# Peak temperature of a heated silicon film on oxide

A polysilicon resistor on thick field oxide loses its Joule heat along two paths: down through the oxide to the substrate, and along the film to its end contacts. A heat balance that contains both paths gives the temperature profile, its peak, and the share of the power that each path carries.

## Geometry, conventions and premises

The film has length $L$ along $x$, width $w$ and thickness $t_s$. Its midpoint is at $x=0$ and its ends are at $x=\pm L/2$. The oxide beneath it has thickness $t_{ox}$. The thermal conductivities of film and oxide are $k_s$ and $k_{ox}$. The symbol $p$ denotes power per unit volume of the film, in W/m³. All temperatures are expressed as the rise $\theta = T - T_0$ above the substrate temperature $T_0$.

The derivation uses these premises:

1. The state is steady, so no heat is being stored anywhere.
2. The film temperature depends on $x$ alone. It is uniform across the width and the thickness.
3. The power density $p$ is positive, uniform in the film and independent of temperature. No heat is generated in the oxide.
4. The conductivities $k_s$ and $k_{ox}$ are constants.
5. Heat in the oxide flows vertically, within the footprint of the film. The top and side faces of the film are thermally insulated.
6. The lower face of the oxide is at $T_0$, and the interface between film and oxide has no thermal resistance.
7. The end contacts are ideal heat sinks, so $\theta(\pm L/2)=0$.

## Step 1: heat flux into the oxide

Let $z$ be the depth below the film. With vertical, steady, source-free conduction and constant $k_{ox}$, the rise $\theta_{ox}$ in the oxide obeys

$$k_{ox}\frac{\partial^2\theta_{ox}}{\partial z^2}=0 .$$

At each $x$ the profile is therefore linear in $z$. It equals $\theta(x)$ at $z=0$ and zero at $z=t_{ox}$, which gives

$$\theta_{ox}(x,z)=\theta(x)\left(1-\frac{z}{t_{ox}}\right).$$

Fourier's law then gives the downward heat flux per unit area:

$$q_{ox}(x)=-k_{ox}\frac{\partial\theta_{ox}}{\partial z}=\frac{k_{ox}}{t_{ox}}\,\theta(x).$$

## Step 2: heat balance of a film slice

Consider the slice of film between $x$ and $x+dx$. The heat current along the film, positive toward $+x$, is

$$Q(x)=-k_s t_s w\,\frac{d\theta}{dx}.$$

The slice generates the power $p\,t_s w\,dx$. It loses $Q(x+dx)-Q(x)$ along the film and $q_{ox}w\,dx$ to the oxide. In the steady state generation equals loss:

$$p\,t_s w\,dx=\frac{dQ}{dx}\,dx+\frac{k_{ox}}{t_{ox}}\,\theta\,w\,dx .$$

Inserting $Q$ and dividing by $w\,dx$ gives

$$k_s t_s\frac{d^2\theta}{dx^2}-\frac{k_{ox}}{t_{ox}}\,\theta+p\,t_s=0 .$$

Multiplying by $t_{ox}/k_{ox}$ shows that two quantities govern the profile:

$$\lambda=\sqrt{\frac{k_s t_s t_{ox}}{k_{ox}}},\qquad \theta_\infty=\frac{p\,t_s t_{ox}}{k_{ox}} .$$

Here $\lambda$ is a length, called the thermal healing length, and $\theta_\infty$ is a temperature rise. The balance becomes

$$\lambda^2\frac{d^2\theta}{dx^2}-\theta+\theta_\infty=0 .$$

## Step 3: solving for the profile

The constant $\theta=\theta_\infty$ is a particular solution. The homogeneous equation $\lambda^2\theta''=\theta$ has the independent solutions $\cosh(x/\lambda)$ and $\sinh(x/\lambda)$. The general solution is therefore

$$\theta(x)=\theta_\infty+A\cosh\frac{x}{\lambda}+B\sinh\frac{x}{\lambda}.$$

Define the dimensionless half-length

$$u=\frac{L}{2\lambda}.$$

The two end conditions are

$$\theta_\infty+A\cosh u+B\sinh u=0,\qquad \theta_\infty+A\cosh u-B\sinh u=0 .$$

Subtracting them gives $2B\sinh u=0$. Since $u>0$, $\sinh u$ is not zero, so $B=0$. Adding them gives $A=-\theta_\infty/\cosh u$. Hence

$$\theta(x)=\theta_\infty\left[1-\frac{\cosh(x/\lambda)}{\cosh(L/2\lambda)}\right].$$

## Step 4: the peak

The function $\cosh(x/\lambda)$ has its minimum at $x=0$ and grows with $|x|$. Since it enters with a negative sign, $\theta$ is largest at the midpoint and falls toward both ends. With $\cosh 0=1$,

$$\boxed{\;\theta_{pk}=\frac{p\,t_s t_{ox}}{k_{ox}}\left[1-\frac{1}{\cosh\!\left(L/2\lambda\right)}\right],\qquad \lambda=\sqrt{\frac{k_s t_s t_{ox}}{k_{ox}}}\;}$$

The peak temperature itself is $T_0+\theta_{pk}$.

## Step 5: long and short films

**Long film.** As $u\to\infty$, $1/\cosh u\to0$ and

$$\theta_{pk}\to\theta_\infty=\frac{p\,t_s t_{ox}}{k_{ox}} .$$

This is the rise at which the oxide below the midpoint carries all the heat generated directly above it. The film conductivity drops out.

**Short film.** For small $u$, $\cosh u=1+u^2/2+\dots$, so the bracket tends to $u^2/2=L^2/(8\lambda^2)$. Then

$$\theta_{pk}\to\frac{p\,t_s t_{ox}}{k_{ox}}\cdot\frac{L^2k_{ox}}{8k_s t_s t_{ox}}=\frac{pL^2}{8k_s}.$$

The oxide properties drop out, and the end contacts set the temperature.

**Both limits are upper bounds.** The first follows from $1/\cosh u>0$. For the second, the profile satisfies $\theta\ge0$, so the film equation gives

$$\frac{d^2\theta}{dx^2}=-\frac{p}{k_s}+\frac{k_{ox}\theta}{k_s t_s t_{ox}}\ge-\frac{p}{k_s}.$$

By symmetry $\theta'(0)=0$. Integrating from $0$ to $x>0$ gives $\theta'(x)\ge-px/k_s$. A second integration, from $0$ to $L/2$, gives

$$\theta(L/2)-\theta(0)\ge-\frac{pL^2}{8k_s}.$$

Since $\theta(L/2)=0$, it follows that $\theta_{pk}\le pL^2/(8k_s)$. The smaller of the two limiting expressions is thus a quick upper estimate of the peak.

## Step 6: where the heat goes

The total power is $P=p\,L\,w\,t_s$. The slope at the right end is

$$\theta'(L/2)=-\frac{\theta_\infty}{\lambda}\tanh u .$$

Both ends together therefore remove

$$Q_{end}=2k_s t_s w\,\frac{\theta_\infty}{\lambda}\tanh u .$$

The definitions give $k_s t_s=\lambda^2k_{ox}/t_{ox}$ and $k_{ox}\theta_\infty/t_{ox}=p\,t_s$. Substitution yields

$$Q_{end}=2p\,t_s w\lambda\tanh u=P\,\frac{\tanh u}{u}.$$

The mean rise along the film follows by integrating the profile:

$$\bar\theta=\frac1L\int_{-L/2}^{L/2}\theta\,dx=\theta_\infty\left(1-\frac{\tanh u}{u}\right).$$

The heat that enters the oxide is

$$Q_{ox}=\frac{k_{ox}}{t_{ox}}\,wL\,\bar\theta=P\left(1-\frac{\tanh u}{u}\right).$$

The sum $Q_{end}+Q_{ox}$ equals $P$, as energy conservation requires.

## Step 7: from power density to resistor current

Let the resistor carry a constant current $I$, uniformly distributed over its cross-section, and let its sheet resistance $R_{sh}$ be uniform and independent of temperature. Its resistance is $R_{sh}L/w$. Dividing the Joule power by the film volume gives

$$p=\frac{I^2R_{sh}L/w}{L\,w\,t_s}=\frac{I^2R_{sh}}{w^2t_s}.$$

The peak rise in terms of current is therefore

$$\theta_{pk}=\frac{I^2R_{sh}t_{ox}}{w^2k_{ox}}\left[1-\frac1{\cosh(L/2\lambda)}\right].$$

At fixed current and sheet resistance, the film thickness enters through $\lambda$ alone. Solving for the current gives the value that produces a chosen peak rise:

$$I=w\sqrt{\frac{k_{ox}\,\theta_{pk}}{R_{sh}\,t_{ox}\left[1-1/\cosh(L/2\lambda)\right]}} .$$

At fixed $L$, $\lambda$, $R_{sh}$ and oxide properties, this current is proportional to the width.

## Numerical illustration: polysilicon resistor on field oxide

Consider a model resistor held at constant current until it reaches the steady state. The conductivities and the sheet resistance are assumed parameters, so the temperatures below are those of the model.

| Quantity | Value | Status |
|---|---|---|
| Film length $L$ | 5000 nm | given |
| Film width $w$ | 10000 nm | given |
| Film thickness $t_s$ | 200 nm | given |
| Field-oxide thickness $t_{ox}$ | 400 nm | given |
| Current $I$ | 0.02 A | given |
| Substrate temperature $T_0$ | 300 K | given |
| Film conductivity $k_s$ | 30 W/(m K) | assumed |
| Oxide conductivity $k_{ox}$ | 1.4 W/(m K) | assumed |
| Sheet resistance $R_{sh}$ | 200 Ω per square | assumed |

**Power density.** The dissipated power is $P=I^2R_{sh}L/w$ = 0.0400 W. The corresponding power density is $p$ = 4.00 × 10¹⁵ W/m³.

**Healing length.** The film and oxide data give $\lambda$ = 1310 nm, and hence $u=L/(2\lambda)$ = 1.91.

**Peak.** The long-film rise is $\theta_\infty$ = 229 K. The bracket $1-1/\cosh u$ equals 0.710. Their product is the peak rise:

$$\theta_{pk}=\theta_\infty\left(1-\frac1{\cosh u}\right)$$

This gives $\theta_{pk}$ = 162 K, so the midpoint of the resistor is at 462 K.

**Bounds.** The short-film expression $pL^2/(8k_s)$ gives 417 K. The peak rise lies below both this value and $\theta_\infty$, as Step 5 requires.

The peak rise follows the short-film expression at small $L$, bends away from it and levels off toward $\theta_\infty$, staying below both limits throughout. Where the limits cross, at $L=2\sqrt2\,\lambda$ = 3700 nm, it reaches only the fraction 0.541 of their common value. The plot shows the full result and both limits against the film length, with the current fixed at 0.02 A and all other data as in the table.

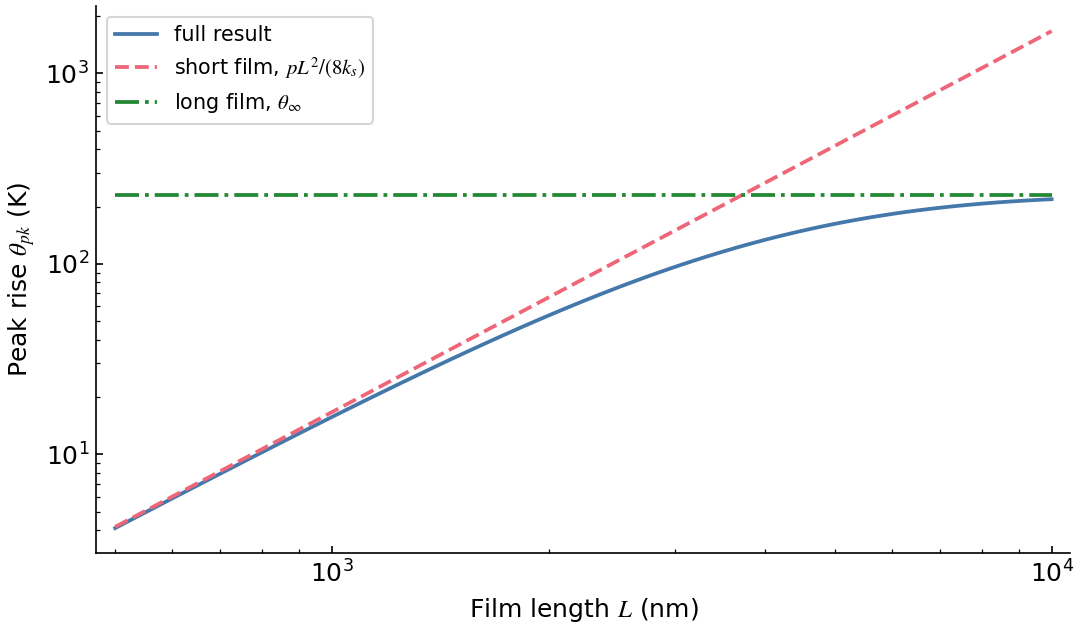

**Heat paths.** The end contacts remove the fraction $\tanh u/u$ = 0.501 of the power, and the oxide carries the remaining fraction 0.499. The mean rise along the film is 114 K.